EXCESS VACANT SITES IN A FILM CLAMPED TO A WAFER

Result. A crystalline film of mean thickness h covers a fixed wafer area and keeps its number of atoms. Between two readings its fraction of vacant sites changes by

Δx_v = Δh/h − (e_z + 2e_x).

Here e_z is the relative change of the lattice parameter along the film normal, and e_x is the relative change in every direction in the film plane. The equation is of first order in Δh/h, e_z and e_x, for a vacant fraction that is itself small compared with 1.

Conventions. Δ means the value after minus the value before. Both readings are taken at the same temperature. The thickness h is the film volume divided by the wafer area, so for a rough top surface it is the mean height. Ω is the volume per lattice site, obtained from the lattice parameters. Atoms sit on lattice sites; interstitial atoms are left out. Pores count as vacant sites, each pore with its volume divided by Ω. The extra volume of grain boundaries is counted in the same way. Tensile stress is positive.

The excess is x_v minus the equilibrium vacancy fraction at the reading temperature and zero stress. This reference is the same in both readings, so the excess changes by the same Δx_v.

PROBLEM 1. Counting sites

A film of area A and thickness h holds N atoms, n_v single vacancies and an open volume V_p in pores and grain boundaries. Express the vacant fraction through N, Ω, A and h. Then find how it changes when all four quantities change by finite amounts.

Solution

Answer. The vacant fraction is

x_v = 1 − NΩ/(Ah).

Let η = Δh/h, ζ = ΔA/A and ν = ΔN/N. If the fraction is x₀ before and x₁ after, then

(1 − x₁)/(1 − x₀) = (1 + ν)(1 + e_x)²(1 + e_z) / [(1 + η)(1 + ζ)].

Proof. The film volume is the sum of three parts:

Ah = NΩ + n_vΩ + V_p.

Division by Ω gives the number of sites, N_s = Ah/Ω = N + n_v + V_p/Ω. The vacant ones number N_s − N = n_v + V_p/Ω. Their share is

x_v = (N_s − N)/N_s = 1 − N/N_s = 1 − NΩ/(Ah).

A lattice cell is stretched by the factor 1 + e_x along two perpendicular directions in the plane and by 1 + e_z along the normal. Its volume, and with it Ω, is multiplied by the product (1 + e_x)²(1 + e_z). The quantities N, h and A are multiplied by 1 + ν, 1 + η and 1 + ζ. Putting these factors into 1 − x_v = NΩ/(Ah) and dividing by the value before gives the second formula.

Consequence. When single vacancies gather in a pore inside the film, n_v falls and V_p/Ω rises by the same number, provided no site is created or removed. The sum N_s − N stays as it was. The count therefore registers the loss of vacant sites from the film, and leaves out their rearrangement within it.

PROBLEM 2. Small changes

Reduce the finite formula to first order. Give the second-order term for fixed N and A, and check the first-order form on a free body that changes equally in all directions.

Solution

Answer. To first order in the changes,

Δx_v = (1 − x₀)(η + ζ − e_z − 2e_x − ν).

For fixed area and atom number, ζ = ν = 0. If x₀ is also small compared with 1, the factor 1 − x₀ is replaced by 1, and the stated result follows:

Δx_v = Δh/h − (e_z + 2e_x).

Proof. The finite formula gives

x₁ − x₀ = (1 − x₀)(1 − R), with R = (1 + ν)(1 + e_x)²(1 + e_z)/[(1 + η)(1 + ζ)].

To first order, each factor in the numerator adds its small quantity to R and each factor in the denominator subtracts it:

R = 1 + ν + 2e_x + e_z − η − ζ.

Insertion gives the answer.

For ζ = ν = 0 the expansion is carried one order further. The numerator is 1 + S + Q, with S = e_z + 2e_x and Q = e_x² + 2e_xe_z up to second order. The inverse of the denominator is 1 − η + η². The second-order part of R is therefore Q − ηS + η², and

Δx_v = (1 − x₀)[η − S − Q − η(η − S)] to second order.

Check. A free body that changes by ΔL/L in every direction has η = ΔL/L and ζ = 2ΔL/L to first order. Its lattice changes by e_x = e_z = Δa/a. With ν = 0 and small x₀ the formula becomes

Δx_v = 3(ΔL/L − Δa/a).

The clamped film differs from this case because two of the three length changes are set to zero by the wafer, while all three lattice changes remain in the count.

PROBLEM 3. Why e_x appears although the area is fixed

A film has n_x site planes along each of two perpendicular in-plane directions and n_z along the normal. These numbers are defined as length divided by plane spacing, so planes running through pores are included. Express their changes through η, e_x and e_z, and recover the result.

Solution

Answer. To first order,

Δn_x/n_x = −e_x,
Δn_z/n_z = Δh/h − e_z,
Δx_v = Δn_z/n_z + 2Δn_x/n_x.

Proof. Let d_x and d_z be the plane spacings. The in-plane length L = n_xd_x is held by the wafer. When d_x is multiplied by 1 + e_x, n_x is divided by the same factor, which gives −e_x to first order. Along the normal, h = n_zd_z, so n_z is multiplied by (1 + η)/(1 + e_z), which gives η − e_z to first order.

The number of sites is proportional to n_x²n_z. Its relative change is Δn_z/n_z + 2Δn_x/n_x. For fixed N and small x₀ this equals Δx_v, because x_v = 1 − N/N_s. Inserting the first two lines returns Δh/h − e_z − 2e_x.

Consequence 1. If grain boundaries standing upright in the film lose site planes, n_x falls. The remaining planes span the same length, so their spacing grows and e_x is positive. The term 2e_x counts the sites that left in this way.

Consequence 2. Dislocation glide that conserves the number of sites obeys Δn_z/n_z = −2Δn_x/n_x. Such glide may change the thickness and the in-plane spacing, yet its two contributions cancel in Δx_v.

PROBLEM 4. Replacing e_x by a stress reading

In a cubic film every grain has a cube axis along the film normal. The stress is equal in all in-plane directions and zero along the normal. Between the readings the in-plane stress changes by Δσ, and the stress-free lattice parameter changes by the relative amount e₀. Eliminate e_x from the result by linear elasticity.

Solution

Answer.

e_x = e_z + Δσ/(C11 − C12),
Δx_v = Δh/h − 3e_z − 2Δσ/(C11 − C12).

The change e₀ need not be known. It follows from the same readings:

e₀ = e_z + 2C12Δσ/[(C11 − C12)(C11 + 2C12)].

Proof. Each lattice change is the stress-free part plus an elastic part: e_x = e₀ + ε_x and e_z = e₀ + ε_z. Hooke's law for the changes reads

Δσ = (C11 + C12)ε_x + C12ε_z,
0 = 2C12ε_x + C11ε_z.

Subtracting the second line from the first gives

Δσ = (C11 − C12)(ε_x − ε_z) = (C11 − C12)(e_x − e_z),

because e₀ cancels in the difference. This is the first formula of the answer. Putting it into e_z + 2e_x gives 3e_z + 2Δσ/(C11 − C12), and the second formula follows.

For e₀, the second line of Hooke's law gives ε_z = −(2C12/C11)ε_x. Put into the first line, it gives Δσ = Mε_x with the biaxial modulus

M = C11 + C12 − 2C12²/C11 = (C11 − C12)(C11 + 2C12)/C11.

Hence ε_z = −2C12Δσ/(C11M), and e₀ = e_z − ε_z is the third formula.

Values. For silver the compiled room-temperature values listed by D. N. Blaschke are C11 = 123.99 GPa and C12 = 93.67 GPa. They give C11 − C12 = 30.3 GPa and M = 76.1 GPa. These bulk constants are used for the film in all that follows.

PROBLEM 5. Sites lost through upright boundaries alone

The film of Problem 4 loses vacant sites through boundaries normal to the wafer, while n_z and the stress-free lattice parameter stay fixed. Find the change of stress and of thickness for a given Δx_v. Evaluate them for silver that loses a fraction 0.1 % of its sites.

Solution

Answer.

Δσ = −MΔx_v/2,
Δh/h = (C12/C11)Δx_v.

For the stated loss the stress rises by 38.1 MPa and the thickness changes by −0.0755 %.

Proof. With Δn_z = 0, Problem 3 gives Δx_v = −2e_x, hence e_x = −Δx_v/2. With e₀ = 0 the lattice change is elastic, so Δσ = Me_x = −MΔx_v/2. A loss has Δx_v < 0 and therefore makes the stress more tensile.

Fixed n_z also means Δh/h = e_z. The zero normal stress gives e_z = −(2C12/C11)e_x = (C12/C11)Δx_v.

Check. The site count must return the assumed change:

Δh/h − e_z − 2e_x = 0 − 2(−Δx_v/2) = Δx_v.

Consequence. Here Δh/h and e_z are equal, and their difference reveals none of the loss. The whole signal lies in e_x, or equivalently in the stress.

PROBLEM 6. Readings at unequal temperature

A silver film with fixed atoms and fixed site planes is warmed by ΔT on a thick glass wafer. The film follows the wafer in the plane and responds elastically. The thermal expansion coefficients are α_f for the film and α_s for the wafer. Find the error in Δx_v (a) if the second thickness alone is read warm, and (b) if thickness and both lattice changes are read warm but the area is still treated as fixed.

Solution

Answer.

(a) The error is +bΔT, with b = α_f + (2C12/C11)(α_f − α_s).
(b) The error is −2α_sΔT.

Proof. The wafer imposes e_x = α_sΔT. The stress-free lattice would expand by α_fΔT, so the elastic in-plane strain is (α_s − α_f)ΔT. Zero normal stress turns it into the elastic normal strain (2C12/C11)(α_f − α_s)ΔT. Together with the free expansion this gives e_z = bΔT. The planes along the normal are fixed in number, hence Δh/h = e_z = bΔT.

In case (a) this thickness change enters the result without the lattice changes that belong to it, and the error is bΔT. In case (b) the fixed-area formula gives bΔT − bΔT − 2α_sΔT = −2α_sΔT, although no site was gained or lost. The general form of Problem 2 contains the missing term ΔA/A = 2α_sΔT, which restores zero.

Values. For silver α_f = 18.9 ppm/K at 293 K (compiled value, Kaye and Laby Online, NPL). The model glass has an assumed α_s = 4 ppm/K. Then b = 41.4 ppm/K. For ΔT = 5 K, with constant coefficients, the errors are (a) 0.0207 % and (b) −0.00400 % of the sites.

PROBLEM 7. Silver plated at high overpotential and annealed on glass

A silver film is plated at high overpotential on a silver-seeded glass wafer and then annealed. The seed is counted as part of the film. The wafer is taken as rigid, no atoms enter or leave the film, and every grain is taken to have a cube axis along the normal before and after the anneal. All readings are made at the same room temperature:

thickness before the anneal: h = 2000 nm
change of thickness: Δh = −7 nm, standard uncertainty 0.5 nm
change of normal lattice parameter: e_z = −0.05 %, standard uncertainty 0.002 %
change of in-plane stress: Δσ = 30 MPa, standard uncertainty 2 MPa

These are readings of a worked example. Find Δx_v, its uncertainty, the way the site planes changed, and a lower bound for the vacant fraction of the plated film.

Solution

Answer. The vacant fraction changes by Δx_v = −0.398 %, with a standard uncertainty of 0.029 %. The anneal has removed vacant sites from the film.

Step 1: lattice changes. The stress reading gives

e_x = e_z + Δσ/(C11 − C12) = 0.0489 %.

The sum e_z + 2e_x is 0.0479 %. The lattice volume per site has grown, although the normal spacing has shrunk. The stress-free lattice parameter has changed by e₀ = 0.00954 %. It has grown too; the elastic contraction along the normal outweighs this growth and makes e_z negative.

Step 2: site count. The thickness changes by Δh/h = −0.350 %. Therefore

Δx_v = Δh/h − (e_z + 2e_x) = −0.398 %.

Multiplied by h, this is a layer of vacant sites 7.96 nm thick. The film has thinned by less than this, because the growth of the lattice volume fills part of the space.

Step 3: site planes. By Problem 3, the planes along the normal contribute Δn_z/n_z = −0.300 %, and the two in-plane directions together contribute 2Δn_x/n_x = −0.0979 %. Their sum is Δx_v. Leaving out e_x would drop the second part. Setting e_x equal to e_z, as for an unstressed lattice, would give −0.200 %.

Δx_v is plotted against the stress change Δσ for the elastic constants of silver, with Δh/h held at −0.350 % and e_z at −0.05 %; the horizontal lines are the two shortcuts. The full result meets the line for e_x = e_z at Δσ = 0 and the line without e_x at Δσ = 15.2 MPa, where e_x vanishes. At the stress reading of 30 MPa it lies below both, so either shortcut understates the loss of vacant sites.

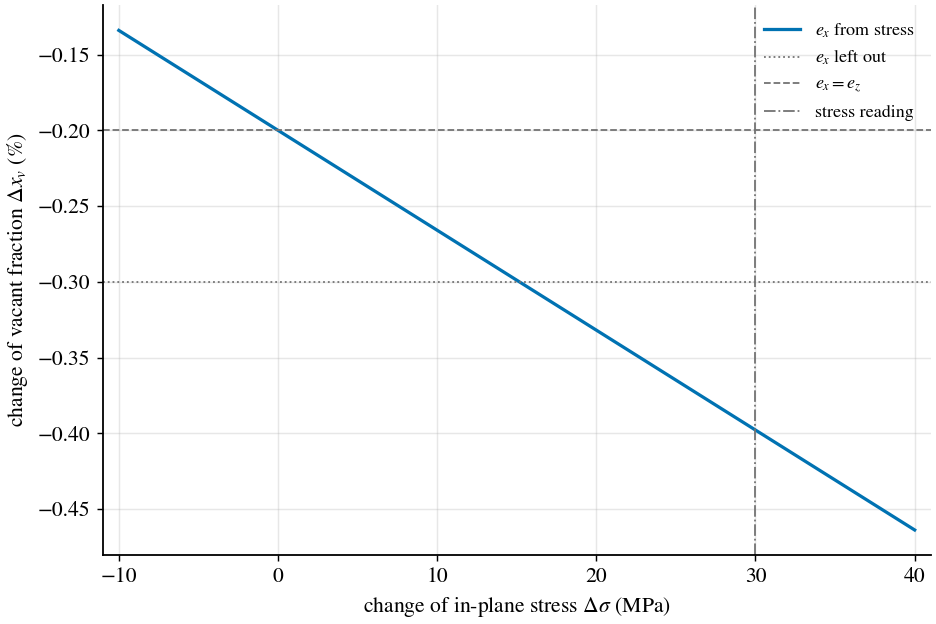

Step 4: uncertainty. The readings are taken as independent, and h, C11 and C12 as free of error. The form Δx_v = Δh/h − 3e_z − 2Δσ/(C11 − C12) has the sensitivities 1/h, −3 and −2/(C11 − C12). With standard uncertainties u_h, u_e and u_σ,

u² = (u_h/h)² + (3u_e)² + [2u_σ/(C11 − C12)]².

This gives u = 0.029 %. The magnitude of Δx_v is more than ten times u.

Step 5: finite changes. Let the plated film have an assumed vacant fraction x₀ = 1 %, pores included. The finite formula of Problem 1 then gives

x₁ − x₀ = (1 − x₀)[1 − (1 + e_x)²(1 + e_z)/(1 + η)] = −0.395 %.

It agrees with the first-order value within one per cent of that value.

Step 6: lower bound. The readings give a difference and leave x₀ itself open. The vacant fraction after the anneal cannot be negative, since n_v and V_p are at least zero. With R = (1 + e_x)²(1 + e_z)/(1 + η), the condition 1 − x₁ = (1 − x₀)R ≤ 1 requires

x₀ ≥ 1 − 1/R = 0.398 %.

For the stated readings, the plated film therefore held at least this fraction of vacant sites, counted as single vacancies, pores and open volume at grain boundaries together.